# Bin spacing and the spread in energy-loss times

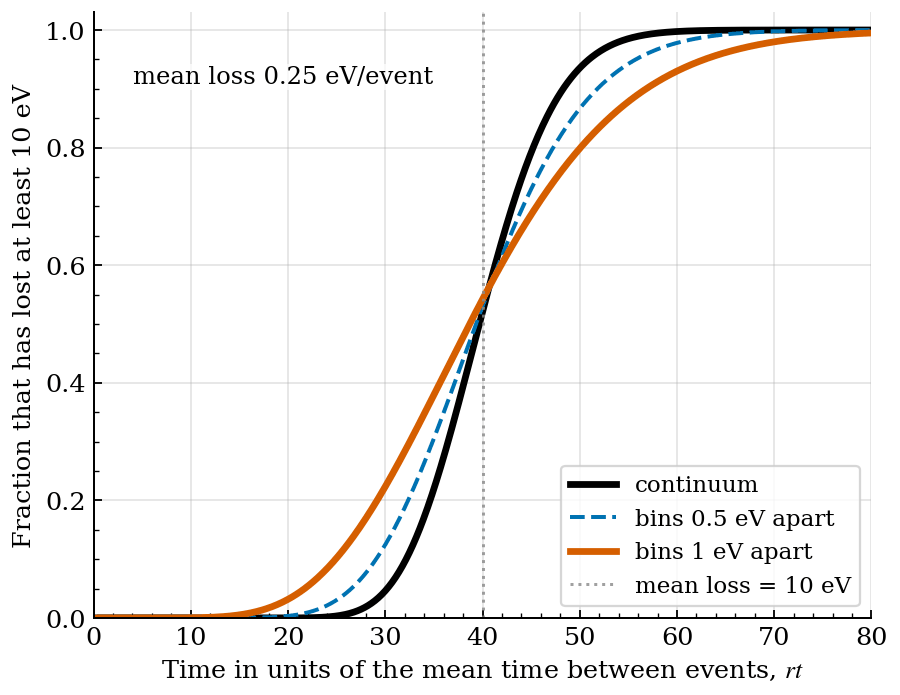

In this model, electrons start at one energy and scatter at a constant rate, losing 0.25 eV per event. A uniform grid of spacing $h$ shares each scattered electron between the two neighbouring bins so that the mean loss stays exact. The black curve is also what a grid with $h=0.25$ eV would give.

For each curve, measure the time from 20% to 80% on the vertical axis. How does this interval scale with $h$ over the spacings shown?

**A.** It is independent of $h$  
**B.** As $\sqrt h$  
**C.** As $h$  
**D.** As $h^2$

**Answer: B.** From black to orange, $h$ grows fourfold and the interval about doubles. Losing 10 eV takes $10/h$ jumps (with $h$ in eV), and the relative scatter of the total waiting time is one over the square root of that number.

- **A** fails because an exact mean loss fixes the average time, not the spread about it.
- **C** would make the orange interval twice the blue one. The scatter in each wait grows as $h$, but fewer jumps are needed, and independent scatters add in quadrature.
- **D** borrows the second-order error of linear interpolation. Here the loss is smaller than the coarse spacings, and each split adds a variance $U(h-U)$, with $U=0.25$ eV, which is linear in $h$.